\section*{Two-level perturbation: shifts, mixing angle and closest approach}

\subsection*{Statement}

Let $|1\rangle$ and $|2\rangle$ be orthonormal zero-order states with energies $E_1$ and $E_2$. They are coupled to each other by $H_{12}=\langle 1|H|2\rangle$ and to no further state. The phase of $|2\rangle$ is chosen so that $H_{12}$ is real. Define
\begin{equation}
\Delta=E_1-E_2,\qquad S=\sqrt{\Delta^2+4H_{12}^2},\qquad S>0. \label{def}
\end{equation}
The perturbed energies are
\begin{equation}
E_\pm=\frac{E_1+E_2}{2}\pm\frac{S}{2}, \label{energies}
\end{equation}
so $S$ is the separation of the perturbed levels. Their states are
\begin{equation}
|+\rangle=\cos\theta\,|1\rangle+\sin\theta\,|2\rangle,\qquad
|-\rangle=-\sin\theta\,|1\rangle+\cos\theta\,|2\rangle, \label{states}
\end{equation}
with the mixing angle fixed by
\begin{equation}
\cos2\theta=\frac{\Delta}{S},\qquad \sin2\theta=\frac{2H_{12}}{S},\qquad -\pi<2\theta\le\pi. \label{angle}
\end{equation}
For $\Delta\neq0$ this gives $\tan2\theta=2H_{12}/\Delta$.

For $\Delta\ne0$, name each perturbed level after its larger zero-order component, and let $\delta_1$ and $\delta_2$ be the displacements of the levels so named from $E_1$ and $E_2$. Then
\begin{equation}
\delta_1=-\delta_2=\frac{\Delta}{|\Delta|}\,\frac{S-|\Delta|}{2}, \label{shifts}
\end{equation}
and $\delta_1$ approaches $H_{12}^2/\Delta$ as $H_{12}/\Delta\to0$. The levels repel each other: the upper one moves up and the lower one moves down by the same amount.

If $\Delta$ is varied while $H_{12}\neq0$ stays constant, the smallest separation is $2|H_{12}|$. It occurs at $\Delta=0$, where both states have equal weights of $|1\rangle$ and $|2\rangle$.

Problems 1 to 4 prove these statements. Problems 5 and 6 extend them to a $^1\Pi$ level perturbed by a $^1\Sigma^+$ level, where the coupling grows with the rotational quantum number $J$. Problem 7 applies the result to a model of the $A\,^1\Pi$ and $X\,^1\Sigma^+$ states of BeO.

\subsection*{Problem 1: the perturbed energies}

Show that the two-state Hamiltonian has the eigenvalues \eqref{energies}, and that the coupling leaves the mean energy unchanged.

\paragraph{Solution.} In the basis $|1\rangle,|2\rangle$ the Hamiltonian is
\begin{equation}
\mathbf H=\begin{pmatrix}E_1&H_{12}\\H_{12}&E_2\end{pmatrix}. \label{matrix}
\end{equation}
An eigenvalue $E$ makes the determinant of $\mathbf H-E\mathbf 1$ vanish:
\begin{equation}
(E_1-E)(E_2-E)-H_{12}^2=0.
\end{equation}
Expanding the product gives the quadratic equation
\begin{equation}
E^2-(E_1+E_2)E+E_1E_2-H_{12}^2=0.
\end{equation}
Its discriminant is
\begin{equation}
(E_1+E_2)^2-4E_1E_2+4H_{12}^2=(E_1-E_2)^2+4H_{12}^2=S^2.
\end{equation}
The quadratic formula now yields \eqref{energies}. Adding the two roots cancels $S$ and leaves $E_++E_-=E_1+E_2$, so the mean energy is unchanged. Since $H_{12}$ enters through its square, its sign does not affect the energies.

\subsection*{Problem 2: the mixing angle and its quadrant}

Show that the states \eqref{states} with the angle \eqref{angle} are the eigenstates, with $|+\rangle$ belonging to $E_+$. Find the weights, and explain why $\tan2\theta$ does not by itself identify the upper state.

\paragraph{Solution.} The states \eqref{states} are orthonormal for every $\theta$. They are eigenstates if the matrix element between them vanishes. With \eqref{matrix},
\begin{equation}
\langle-|H|+\rangle=-\frac{\Delta}{2}\sin2\theta+H_{12}\cos2\theta .
\end{equation}
Inserting \eqref{angle} gives $-\Delta H_{12}/S+H_{12}\Delta/S=0$. The energy of $|+\rangle$ is
\begin{equation}
\begin{aligned}
\langle+|H|+\rangle&=E_1\cos^2\theta+E_2\sin^2\theta+H_{12}\sin2\theta\\
&=\frac{E_1+E_2}{2}+\frac{\Delta}{2}\cos2\theta+H_{12}\sin2\theta .
\end{aligned}
\end{equation}
By \eqref{angle} the last two terms add up to $(\Delta^2+4H_{12}^2)/(2S)=S/2$. The state $|+\rangle$ therefore belongs to $E_+$, and the orthogonal state belongs to $E_-$.

The weights of $|1\rangle$ and $|2\rangle$ in the upper state follow from the half-angle formulas:
\begin{equation}
\cos^2\theta=\frac12\left(1+\frac{\Delta}{S}\right),\qquad
\sin^2\theta=\frac12\left(1-\frac{\Delta}{S}\right). \label{weights}
\end{equation}
In the lower state the two weights are exchanged. For $\Delta>0$ the upper state is mainly $|1\rangle$, and for $\Delta<0$ it is mainly $|2\rangle$.

The equation $\tan2\theta=2H_{12}/\Delta$ is unchanged when $2\theta$ is replaced by $2\theta+\pi$. That replacement turns $\theta$ into $\theta+\pi/2$, which carries $|+\rangle$ into $|-\rangle$. The tangent thus fixes the pair of eigenstates but not their order. The signs of the sine and cosine in \eqref{angle} fix the order.

\subsection*{Problem 3: shifts near and far from resonance}

Prove \eqref{shifts} and the limit $\delta_1\to H_{12}^2/\Delta$. Find by how much the limiting expression exceeds the shift in magnitude, and evaluate both for an assumed model pair with $\Delta=10\ \mathrm{cm^{-1}}$ and $H_{12}=2\ \mathrm{cm^{-1}}$. Here and below, energies in $\mathrm{cm^{-1}}$ are energies divided by $hc$.

\paragraph{Solution.} For $\Delta>0$ the upper level is named after $|1\rangle$, so
\begin{equation}
\delta_1=E_+-E_1=\frac{S-\Delta}{2},\qquad \delta_2=E_--E_2=-\frac{S-\Delta}{2}.
\end{equation}
For $\Delta<0$ the lower level is named after $|1\rangle$, and
\begin{equation}
\delta_1=E_--E_1=-\frac{S+\Delta}{2}=-\frac{S-|\Delta|}{2},\qquad \delta_2=-\delta_1 .
\end{equation}
Both cases are contained in \eqref{shifts}. Let $\delta=|\delta_1|=|\delta_2|$. Then $\delta+|\Delta|=(S+|\Delta|)/2$, and
\begin{equation}
\delta\,(\delta+|\Delta|)=\frac{S^2-\Delta^2}{4}=H_{12}^2. \label{product}
\end{equation}
Division by $|\Delta|$ gives
\begin{equation}
\frac{H_{12}^2}{|\Delta|}-\delta=\frac{\delta^2}{|\Delta|}. \label{excess}
\end{equation}
The limiting expression is thus too large by the fraction $\delta/|\Delta|$ of the shift. By \eqref{excess}, $\delta\le H_{12}^2/|\Delta|$, so this fraction is at most $H_{12}^2/\Delta^2$. It vanishes as $H_{12}/\Delta\to0$. Restoring the sign of $\Delta$ gives $\delta_1\to H_{12}^2/\Delta$ and $\delta_2\to-H_{12}^2/\Delta$.

For the model pair the shift is $0.385\ \mathrm{cm^{-1}}$. The limiting expression gives $0.400\ \mathrm{cm^{-1}}$, which exceeds the shift by the fraction $0.0385$ of the shift.

\subsection*{Problem 4: closest approach and the information in a shift}

Let $H_{12}\neq0$ be constant while $\Delta$ passes through zero. Find the smallest separation and the states there. Then show that at any $\Delta\ne0$ the shift magnitude $\delta$ and the separation $S$ determine both the coupling and the smaller weight $w$ in each perturbed level:
\begin{equation}
|H_{12}|=\sqrt{\delta\,(S-\delta)},\qquad w=\frac{\delta}{S}. \label{inverse}
\end{equation}

\paragraph{Solution.} Because $\Delta^2\geq0$,
\begin{equation}
S=\sqrt{\Delta^2+4H_{12}^2}\;\geq\;2|H_{12}|, \label{bound}
\end{equation}
with equality at $\Delta=0$ and nowhere else. There \eqref{weights} gives $\cos^2\theta=\sin^2\theta=1/2$. For $H_{12}>0$ the angle is $\theta=\pi/4$, and the upper state is $(|1\rangle+|2\rangle)/\sqrt2$. For $H_{12}<0$ it is $\theta=-\pi/4$, and the upper state is $(|1\rangle-|2\rangle)/\sqrt2$. The two levels lie at $\pm|H_{12}|$ from their common zero-order energy.

As $\Delta$ goes from large positive to large negative values, $\cos^2\theta$ falls from near 1 through $1/2$ to near 0. The upper level thus changes its main component from $|1\rangle$ to $|2\rangle$, while the two energies stay apart by at least $2|H_{12}|$.

For the second part, $\delta=(S-|\Delta|)/2$ implies $\delta+|\Delta|=S-\delta$. Substitution in \eqref{product} gives the first relation in \eqref{inverse}. The smaller of the two weights in \eqref{weights} is
\begin{equation}
w=\frac12\left(1-\frac{|\Delta|}{S}\right)=\frac{S-|\Delta|}{2S}=\frac{\delta}{S}.
\end{equation}

\subsection*{Problem 5: coupling of a $^1\Pi$ level to a $^1\Sigma^+$ level}

A vibrational level of a $^1\Pi$ state and one of a $^1\Sigma^+$ state of a diatomic molecule are coupled by the rotational Hamiltonian
\begin{equation}
H_{\rm rot}=\frac{B(r)}{\hbar^2}(\mathbf J-\mathbf L)^2,\qquad B(r)=\frac{\hbar^2}{2\mu r^2},
\end{equation}
where $\mu$ is the reduced mass, $r$ the internuclear distance, $\mathbf J$ the total angular momentum without nuclear spin and $\mathbf L$ the electronic orbital angular momentum. The vibrational functions are taken as independent of $J$. Show that for each $J\geq1$ one of the two $^1\Pi$ components is coupled by
\begin{equation}
H_{12}=W\sqrt{J(J+1)}, \label{hetero}
\end{equation}
with $W$ independent of $J$, and that the other component is not shifted.

\paragraph{Solution.} In molecule-fixed axes with $z$ along the bond, the part of $H_{\rm rot}$ that changes the axial projection $\Lambda$ of $\mathbf L$ is
\begin{equation}
H'=-\frac{B(r)}{\hbar^2}\left(J_+L_-+J_-L_+\right).
\end{equation}
The molecule-fixed components of $\mathbf J$ obey commutation relations of reversed sign, so $J_-$ raises the axial projection $\Omega$ of $\mathbf J$:
\begin{equation}
J_\mp|J,\Omega\rangle=\hbar\sqrt{J(J+1)-\Omega(\Omega\pm1)}\;|J,\Omega\pm1\rangle .
\end{equation}
In singlet states $\Omega=\Lambda$. Starting from $\Omega=0$, both operators give the factor $\hbar\sqrt{J(J+1)}$. The $^1\Sigma^+$ level is therefore coupled to $\Lambda=+1$ and to $\Lambda=-1$.

Reflection in the molecule-fixed $xz$ plane turns $L_+$ into $-L_-$, exchanges $\Lambda=+1$ and $\Lambda=-1$ up to a phase, and leaves the $\Sigma^+$ function unchanged. The two matrix elements thus have equal magnitude. With suitable phases of the $\Pi$ functions both equal $\eta\sqrt{J(J+1)}$, where
\begin{equation}
\eta=\frac{1}{\hbar}\left|\langle \Pi,\Lambda=1,v_\Pi|B(r)L_+|\Sigma^+,v_\Sigma\rangle\right| .
\end{equation}
In the basis $\Sigma^+$, $\Pi_{+1}$, $\Pi_{-1}$ the matrix is, with $g=\eta\sqrt{J(J+1)}$,
\begin{equation}
\begin{pmatrix}E_\Sigma&g&g\\ g&E_\Pi&0\\ g&0&E_\Pi\end{pmatrix}.
\end{equation}
The combination $(\Pi_{+1}+\Pi_{-1})/\sqrt2$ has the element $\sqrt2\,g$ with $\Sigma^+$. For $(\Pi_{+1}-\Pi_{-1})/\sqrt2$ the two contributions cancel. This proves \eqref{hetero} with $W=\sqrt2\,\eta$.

By convention, levels of integer $J$ with total parity $(-1)^J$ are labelled $e$ and those with parity $-(-1)^J$ are labelled $f$. The levels of a $^1\Sigma^+$ state are $e$ levels. Since $H_{\rm rot}$ conserves total parity, the coupled $\Pi$ component is $e$ and the uncoupled one is $f$. The $f$ level thus marks the zero-order energy $E_\Pi$, and the difference between the $e$ and $f$ energies is the shift.

\subsection*{Problem 6: closest approach when the coupling grows with $J$}

Let $x=J(J+1)$ be treated as continuous, and let the zero-order energies be $T_\Pi+B_\Pi x$ and $T_\Sigma+B_\Sigma x$. The constant term $-B_\Pi$ from $\Lambda^2=1$ is included in $T_\Pi$. Take $|1\rangle$ as the $\Pi$ level, and let $\Delta_0=T_\Pi-T_\Sigma>0$, $b=B_\Sigma-B_\Pi>0$ and $W>0$. Show that the zero-order levels cross at $x_c=\Delta_0/b$, whereas for $2W^2<b\Delta_0$ the perturbed levels are closest at
\begin{equation}
x_m=x_c-\frac{2W^2}{b^2},\qquad S_m=2W\sqrt{x_c-\frac{W^2}{b^2}} . \label{displaced}
\end{equation}
Find the shift of the $\Pi$ level for small and for large $x$.

\paragraph{Solution.} The zero-order difference is $\Delta=\Delta_0-bx=b(x_c-x)$, which vanishes at $x_c$. With $H_{12}^2=W^2x$, completing the square gives
\begin{equation}
\begin{aligned}
S^2&=b^2(x-x_c)^2+4W^2x\\
&=b^2\left(x-x_c+\frac{2W^2}{b^2}\right)^2+4W^2\left(x_c-\frac{W^2}{b^2}\right). \label{square}
\end{aligned}
\end{equation}
The first term vanishes at $x_m$, which is positive under the stated condition. The second term is $S_m^2$.

This agrees with Problem 4. At each $x$ the bound $S\geq2|H_{12}|$ holds, with equality at $x_c$. The bound itself falls towards smaller $x$, so a smaller separation is reached below the crossing. Equal mixing stays at $x_c$, because \eqref{weights} requires $\Delta=0$ for it.

For the shift, \eqref{product} gives $\delta=2W^2x/(S+|\Delta|)$. As $x\to0$ the denominator tends to $2\Delta_0$, and as $x\to\infty$ it grows as $2bx$. With the sign of $\Delta$,
\begin{equation}
\frac{\delta_\Pi}{x}\to\frac{W^2}{\Delta_0}\quad(x\to0),\qquad
\delta_\Pi\to-\frac{W^2}{b}\quad(x\to\infty). \label{limits}
\end{equation}
Far above the crossing the shift tends to a constant, because $H_{12}^2$ and $\Delta$ both grow in proportion to $x$.

\subsection*{Problem 7: a model of BeO $A\,^1\Pi$ and a high level of $X\,^1\Sigma^+$}

One vibrational level of $A\,^1\Pi$ is perturbed by one high vibrational level of $X\,^1\Sigma^+$. The model uses the assumed values $B_\Pi=1.4\ \mathrm{cm^{-1}}$, $B_\Sigma=1.5\ \mathrm{cm^{-1}}$, $\Delta_0=44.5\ \mathrm{cm^{-1}}$ and $W=0.2\ \mathrm{cm^{-1}}$. All numbers below are results of this model.

(a) Locate the crossing and the closest approach. (b) Tabulate the shifts and the mixing near the crossing. (c) Recover $W$ from the level energies at $J=19$.

\paragraph{Solution.} (a) Here $b=0.10\ \mathrm{cm^{-1}}$. The zero-order levels cross at $x_c=445$, and \eqref{displaced} puts the closest approach at $x_m=437$ with $S_m=8.40\ \mathrm{cm^{-1}}$. The neighbouring integers $J=20$ and $J=21$ have $x=420$ and $x=462$. The crossing is nearer to the second value, and the closest approach is nearer to the first. Since \eqref{square} depends on $x$ through $(x-x_m)^2$, the smallest separation among all integer $J$ occurs at $J=20$.

(b) Equations \eqref{def}, \eqref{shifts}, \eqref{inverse} and \eqref{hetero} give the following table, with energies in $\mathrm{cm^{-1}}$. The shift $\delta_\Pi$ refers to the $e$ level that is mainly $\Pi$, and $w$ is its $\Sigma^+$ weight.

\begin{center}
\begin{tabular}{cccccc}
\hline
$J$ & $\Delta$ & $H_{12}$ & $S$ & $\delta_\Pi$ & $w$\\
\hline
18 & $10.30$ & 3.70 & 12.68 & $1.19$ & 0.094\\
19 & $6.50$ & 3.90 & 10.15 & $1.83$ & 0.180\\
20 & $2.50$ & 4.10 & 8.57 & $3.04$ & 0.354\\
21 & $-1.70$ & 4.30 & 8.76 & $-3.53$ & 0.403\\
22 & $-6.10$ & 4.50 & 10.87 & $-2.39$ & 0.219\\
23 & $-10.70$ & 4.70 & 14.24 & $-1.77$ & 0.124\\
\hline
\end{tabular}
\end{center}

The mainly-$\Pi$ $e$ level lies above its $f$ partner up to $J=20$ and below it from $J=21$ on, because $\Delta$ changes sign between them. The pair at $J=20$ is closer together, but the pair at $J=21$ is more strongly mixed. The separation depends on both $\Delta$ and $H_{12}$, whereas the weights depend on their ratio.

The plot below shows the two $e$ levels relative to the $f$ level against $J(J+1)$, treated as continuous, for $b=0.10\ \mathrm{cm^{-1}}$, $\Delta_0=44.5\ \mathrm{cm^{-1}}$ and $W=0.2\ \mathrm{cm^{-1}}$. The upper $e$ level passes from the zero-order $\Pi$ line to the $\Sigma^+$ line, and the lower one does the reverse. Their closest approach lies slightly below the crossing of the zero-order lines.

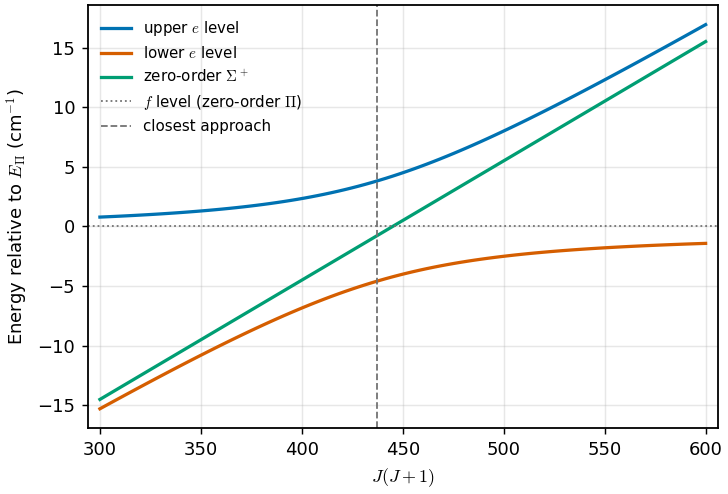

By \eqref{limits}, the $e$--$f$ difference starts at low $J$ as $J(J+1)$ times $8.99 \times 10^{-4}\ \mathrm{cm^{-1}}$, and at high $J$ it tends to $-0.400\ \mathrm{cm^{-1}}$.

(c) At $J=19$ the mainly-$\Pi$ $e$ level lies $1.83\ \mathrm{cm^{-1}}$ above the $f$ level, and the two $e$ levels are $10.15\ \mathrm{cm^{-1}}$ apart. Equations \eqref{inverse} and \eqref{hetero} combine to
\begin{equation}
W=\sqrt{\frac{\delta\,(S-\delta)}{J(J+1)}}=0.200\ \mathrm{cm^{-1}},
\end{equation}
which returns the assumed coupling parameter. Within the two-level model, three term energies at one $J$, two $e$ and one $f$, thus determine the coupling without prior knowledge of the $\Sigma^+$ zero-order energy.